Problem 1. Two planar dielectric layers lie in series between ideal electrodes. Layer 1, the interlayer, has thickness d₁, permittivity ε₁ and conductivity σ₁; layer 2 has d₂, ε₂ and σ₂. Find both fields when the voltage is V and the interface holds a free charge q per unit area.

Solution.

Lecturer: We use SI units and take the permittivities and conductivities as positive constants, independent of field and time. There is no built-in voltage, and the free charge inside the stack sits at the interface, so each layer has a uniform field. V is the potential of the electrode on layer 1 relative to the other electrode. Fields count as positive from layer 1 toward layer 2. Call the interlayer field E and the other field E₂.

Student: Then the displacement is continuous, ε₁E = ε₂E₂, and we have a capacitive divider. What is left to solve?

Lecturer: Your condition holds for q = 0. With charge at the interface, the voltage sum and Gauss's law read

d₁E + d₂E₂ = V,  ε₂E₂ − ε₁E = q.

Define α = ε₁d₂ + ε₂d₁. Eliminating one field at a time gives

E = (ε₂V − d₂q)/α,  E₂ = (ε₁V + d₁q)/α.  (1)

The terms in V are your divider. A positive q lowers E and raises E₂ while leaving the voltage sum unchanged.

Problem 2. Let the layers leak according to Ohm's law. Find the equation of motion of the stored charge, and the interlayer field after a step from zero to V₀ > 0 on an uncharged stack.

Solution.

Lecturer: The current density σ₁E arrives at the interface and σ₂E₂ leaves it. Define β = σ₁d₂ + σ₂d₁. Charge conservation and (1) give

dq/dt = σ₁E − σ₂E₂ = [(σ₁ε₂ − σ₂ε₁)V − βq]/α.  (2)

The charge therefore relaxes with the time constant

u = α/β = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁).  (3)

Student: Each layer has a relaxation time of its own, τ₁ = ε₁/σ₁ and τ₂ = ε₂/σ₂. I expected two exponentials.

Lecturer: The prescribed voltage ties the two fields together and leaves a single free variable, q. Your two times enter as a weighted mean, u = (σ₁d₂τ₁ + σ₂d₁τ₂)/β.

Now define two reference fields at V = V₀. The capacitive value Ec belongs to q = 0, and the resistive value Er belongs to equal currents, σ₁E = σ₂E₂:

Ec = ε₂V₀/α,  Er = σ₂V₀/β.  (4)

Their difference is

Δ = Ec − Er = V₀d₂(σ₁ε₂ − σ₂ε₁)/(αβ) = V₀d₂σ₁σ₂(τ₂ − τ₁)/(αβ).  (5)

Write s = V/V₀, and let w = d₂q/α be the field that the stored charge subtracts. Multiplying (2) by ud₂/α turns (1) and (2) into

E = sEc − w,  u dw/dt + w = sΔ.  (6)

Student: The voltage is discontinuous at a step. Which quantity am I allowed to carry across it?

Lecturer: We treat edges as instantaneous. The right side of (2) stays bounded, so it transfers no charge in zero time, and w is continuous. The field jumps by Ec times the jump of s. For the single step, s = 1 and w starts from zero, so w = Δ[1 − exp(−t/u)] and

E = Er + Δ exp(−t/u).  (7)

The field starts at Ec and settles at Er.

Problem 3. Apply a symmetric square wave of period P, with V = +V₀ for 0 < t < P/2 and V = −V₀ for P/2 < t < P. Find the periodic interlayer field.

Solution.

Student: I would use (7) in each half-cycle and alternate its sign.

Lecturer: Equation (7) starts from an uncharged interface, whereas each half-cycle inherits the charge of the preceding one. Let w₀ be the unknown value of w at the rising edge, and put x = exp(−P/(2u)). In the positive half-cycle, (6) gives

w(t) = Δ + (w₀ − Δ) exp(−t/u),

which ends at w(P/2) = Δ + (w₀ − Δ)x. In the negative half-cycle w relaxes toward −Δ and ends at

w(P) = −Δ + [w(P/2) + Δ]x = x²w₀ − Δ(1 − x)².

Periodicity requires w(P) = w₀. Since 0 < x < 1, this linear equation has one solution:

w₀ = −Δθ,  with θ = (1 − x)/(1 + x) = tanh(P/(4u)).

Student: You have not used the symmetry of the wave. Does the charge really reverse?

Lecturer: Insert w₀ and use 1 + θ = 2/(1 + x). You get w(P/2) = Δ[1 − 2x/(1 + x)] = +Δθ. The negative half-cycle thus starts with the opposite charge and has the opposite drive, so E(t + P/2) = −E(t). In the positive half-cycle, E = Ec − w = Er + Δ(1 + θ) exp(−t/u), that is,

E(t) = Er + 2(Ec − Er) exp(−t/u)/[1 + exp(−P/(2u))],  0 < t < P/2.  (8)

Student: I distrust that factor 2. With fast switching the charge has no time to move, so I should get Ec, without any doubling.

Lecturer: You do get it. For P/u → 0 both exponentials tend to 1, the denominator cancels the 2, and E → Ec. For P/u → ∞ the field has settled at −Er before the rising edge. The voltage then changes by 2V₀, so the field jumps by 2Ec and lands at 2Ec − Er. That is (8) at t = 0 with the denominator equal to 1. The 2 comes from the full swing of the voltage, and the denominator accounts for the unfinished relaxation.

Problem 4. Find the largest field magnitude in each layer in the periodic state, and show that an initially uncharged stack approaches that state.

Solution.

Lecturer: In the positive half-cycle w runs monotonically from −Δθ to +Δθ. The field therefore runs between

Estart = Ec + Δθ  and  Eend = Ec − Δθ,

and its largest magnitude is

Epeak = Ec + |Δ|θ.  (9)

Student: Surely that lies between Ec and Er, as it does after a single step.

Lecturer: It does for Δ < 0. Then the peak comes at the end of the half-cycle and, because θ < 1, stays below Er. For Δ > 0 it comes directly after the edge and exceeds both Ec and Er, since the charge left by the previous polarity adds to the newly applied field. By (5), this overshoot occurs when τ₁ < τ₂.

Student: Then I choose τ₁ > τ₂, and the stack is free of overshoot.

Lecturer: You have moved it to layer 2. Substituting (8) in E₂ = (V₀ − d₁E)/d₂ gives an expression of the same form, with

Ec₂ = ε₁V₀/α,  Er₂ = σ₁V₀/β,  Δ₂ = Ec₂ − Er₂ = −d₁Δ/d₂.

The two differences have opposite signs, so the layer with the shorter relaxation time overshoots. For τ₁ = τ₂ both vanish, no charge is stored, and the fields are square waves.

Student: And why should a fresh stack find the periodic solution at all?

Lecturer: Two solutions of (6) with the same drive differ by a continuous function that obeys the homogeneous equation. A fresh stack has w = 0 where the periodic solution has −Δθ. Its field therefore differs from the periodic field by −Δθ exp(−t/u), with t counted from the first edge, and this difference decays to zero. Directly after the first reversal the field is −[Ec + Δ(1 − x)]. For Δ > 0 its magnitude exceeds the periodic peak (9), because 1 − x = θ(1 + x) > θ.

Problem 5. Assume that the interlayer accumulates damage at the rate r₀ exp(γ|E|), with positive constants r₀ and γ, and breaks down at a fixed total damage. Find the ratio L of its lifetime under the square wave to its lifetime under the constant voltage V₀.

Solution.

Lecturer: We add three premises. Damage does not recover, it leaves the permittivities and conductivities unchanged, and both lifetimes are long compared with u and P. Each lifetime is then inversely proportional to the mean rate in the settled state. Under constant voltage that rate is r₀ exp(γEr).

Student: The rate depends on |E|, and |V| equals V₀ in both tests. Why should L differ from 1?

Lecturer: Because equal |V| does not imply equal |E|. The two half-cycles contribute equally, so we average over the positive one. Write (8) as E = Er + A exp(−t/u), with A = 2Δ/(1 + x), and suppose that Δ ≠ 0 and Estart ≥ 0. Then E does not change sign within the half-cycle, and

1/L = (2/P) ∫ exp[γA exp(−t/u)] dt,

with t running from 0 to P/2. Substitute z = γA exp(−t/u), so that dt = −u dz/z. The exponential integral Ei(z) is an antiderivative of exp(z)/z on either side of zero, which gives

L = P/{2u[Ei(γA) − Ei(γAx)]}.  (10)

For Δ < 0 we found |E| < Er throughout, so L > 1. For Δ > 0, equation (8) gives E > Er throughout the positive half-cycle, so L < 1.

For P/u → 0 the field tends to Ec, and L → exp(−γΔ). For P/u → ∞ the integrand differs from 1 by a function whose integral stays bounded. Division by P removes that contribution, and L → 1.

Problem 6. Show that a laminate of N identical bilayers obeys the same equations.

Solution.

Student: Now there are 2N − 1 interfaces, each with its own charge. A single variable cannot describe them all.

Lecturer: It can if the stack starts uncharged and all layers of one material share the same ε and σ. Combine Gauss's law with charge conservation at any interface. The total current density

ε dE/dt + σE

has the same value on both sides, each side taken with its own ε, σ and field. It therefore has the same value in every layer. The difference δ between the fields in two layers of the same material then obeys ε dδ/dt + σδ = 0 between edges. At an edge the interface charges are continuous, so the displacement jumps by the same amount in every layer and δ does not jump. Since δ starts at zero, it stays zero.

All layers of one material thus carry one field, and the interfaces carry q and −q alternately. Equations (1) to (10) apply with d₁ and d₂ read as the summed thicknesses of the two materials.

Problem 7. A model Al₂O₃/TiO₂ nanolaminate has 5 bilayers, each with 2 nm of Al₂O₃ as the interlayer and 8 nm of TiO₂. It is driven by symmetric pulses of ±4 V. Find the fields and the Al₂O₃ lifetime ratio for periods of 0.1, 1, 10 and 100 ms.

Solution.

Lecturer: As a premise of the model, we give the layers the static relative permittivities of bulk corundum and rutile along the c axis. The compiled values are 11.614 for Al₂O₃ (Stokey 2021) and 170 for TiO₂ (Crystal data cards); multiplying by the vacuum permittivity gives ε₁ and ε₂. We assume the conductivities σ₁ = 10⁻⁹ S/m and σ₂ = 10⁻⁶ S/m, and we assume γ = 3 cm/MV for the interlayer. The results belong to this model.

The summed thicknesses are d₁ = 10 nm and d₂ = 40 nm. Equations (3) to (5) give

u = 1.91 ms,
Ec = 3.14 MV/cm,
Er = 3.98 MV/cm,
Δ = −0.843 MV/cm.

The layer times are τ₁ = 103 ms and τ₂ = 1.51 ms. The TiO₂ has the shorter one, so it is the layer that overshoots. Its reference fields are Ec₂ = 0.215 MV/cm and Er₂ = 0.00398 MV/cm.

Student: With Δ negative, the Al₂O₃ field could start a half-cycle with the wrong sign, and (10) would not apply.

Lecturer: Its starting value lies above 2Ec − Er = 2.30 MV/cm for every period, so the condition is met. Equations (8) to (10) give the following, with the Al₂O₃ field quoted from the start to the end of the positive half-cycle and all fields in MV/cm.

P = 0.1 ms: Al₂O₃ from 3.13 to 3.15; TiO₂ peak 0.217; L = 12.5.
P = 1 ms: Al₂O₃ from 3.03 to 3.25; TiO₂ peak 0.242; L = 12.1.
P = 10 ms: Al₂O₃ from 2.41 to 3.87; TiO₂ peak 0.397; L = 3.25.
P = 100 ms: Al₂O₃ from 2.30 to 3.98; TiO₂ peak 0.425; L = 1.09.

Fast pulses hold the Al₂O₃ near Ec, and L approaches exp(−γΔ) = 12.5. Slow pulses let its field climb toward Er, so L falls toward 1, while the TiO₂ peak rises to nearly twice Ec₂.

Student: So bipolar pulses spare the Al₂O₃ in this geometry, whatever the leakage.

Lecturer: The sign of Δ decides that. Assume instead that the Al₂O₃ conducts as well as the TiO₂, with σ₁ = σ₂ = 10⁻⁶ S/m. Ec is unchanged, but Er drops to V₀/(d₁ + d₂) = 0.800 MV/cm and u to 0.383 ms. Now Δ is positive. At P = 10 ms the Al₂O₃ field reaches 5.48 MV/cm directly after each rising edge.

Student: That cannot be right. Putting the whole voltage across the Al₂O₃ gives V₀/d₁ = 4 MV/cm, and your peak is larger.

Lecturer: Your bound presumes that E₂ is not negative. At that instant the stored charge makes E₂ = −0.371 MV/cm, directed against the applied voltage, and d₁E + d₂E₂ still equals V₀. Equation (10) then gives L = 1.34 × 10⁻⁴, against L = 3.25 for the less conductive Al₂O₃ at the same period. The same symmetric pulses lengthen the life of the model's Al₂O₃ layers, relative to constant voltage, when τ₁ > τ₂, and shorten it when τ₁ < τ₂.

Compare the less conductive Al₂O₃, σ₁ = 10⁻⁹ S/m, with the case σ₁ = σ₂ in the plot of L from (10) against the period, at fixed V₀ = 4 V, σ₂ = 10⁻⁶ S/m and γ = 3 cm/MV. The upper curve falls from 12.5 toward 1 as the period grows. The lower one starts near exp(−γΔ) = 8.90 × 10⁻⁴, drops further as the overshoot builds up, and rises again once the overshoot occupies only a small part of each half-cycle.

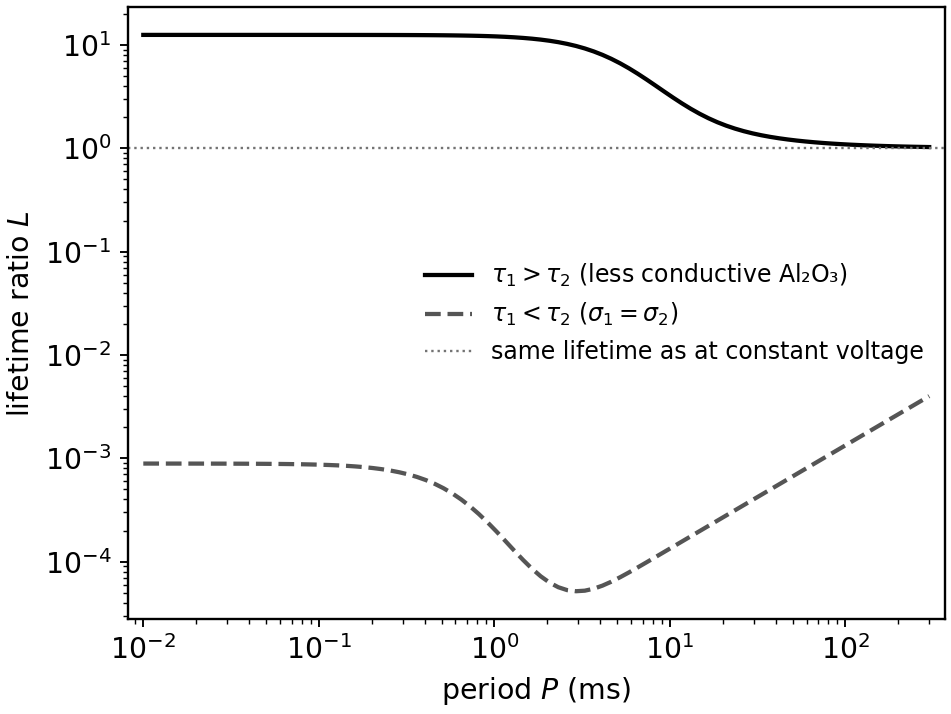

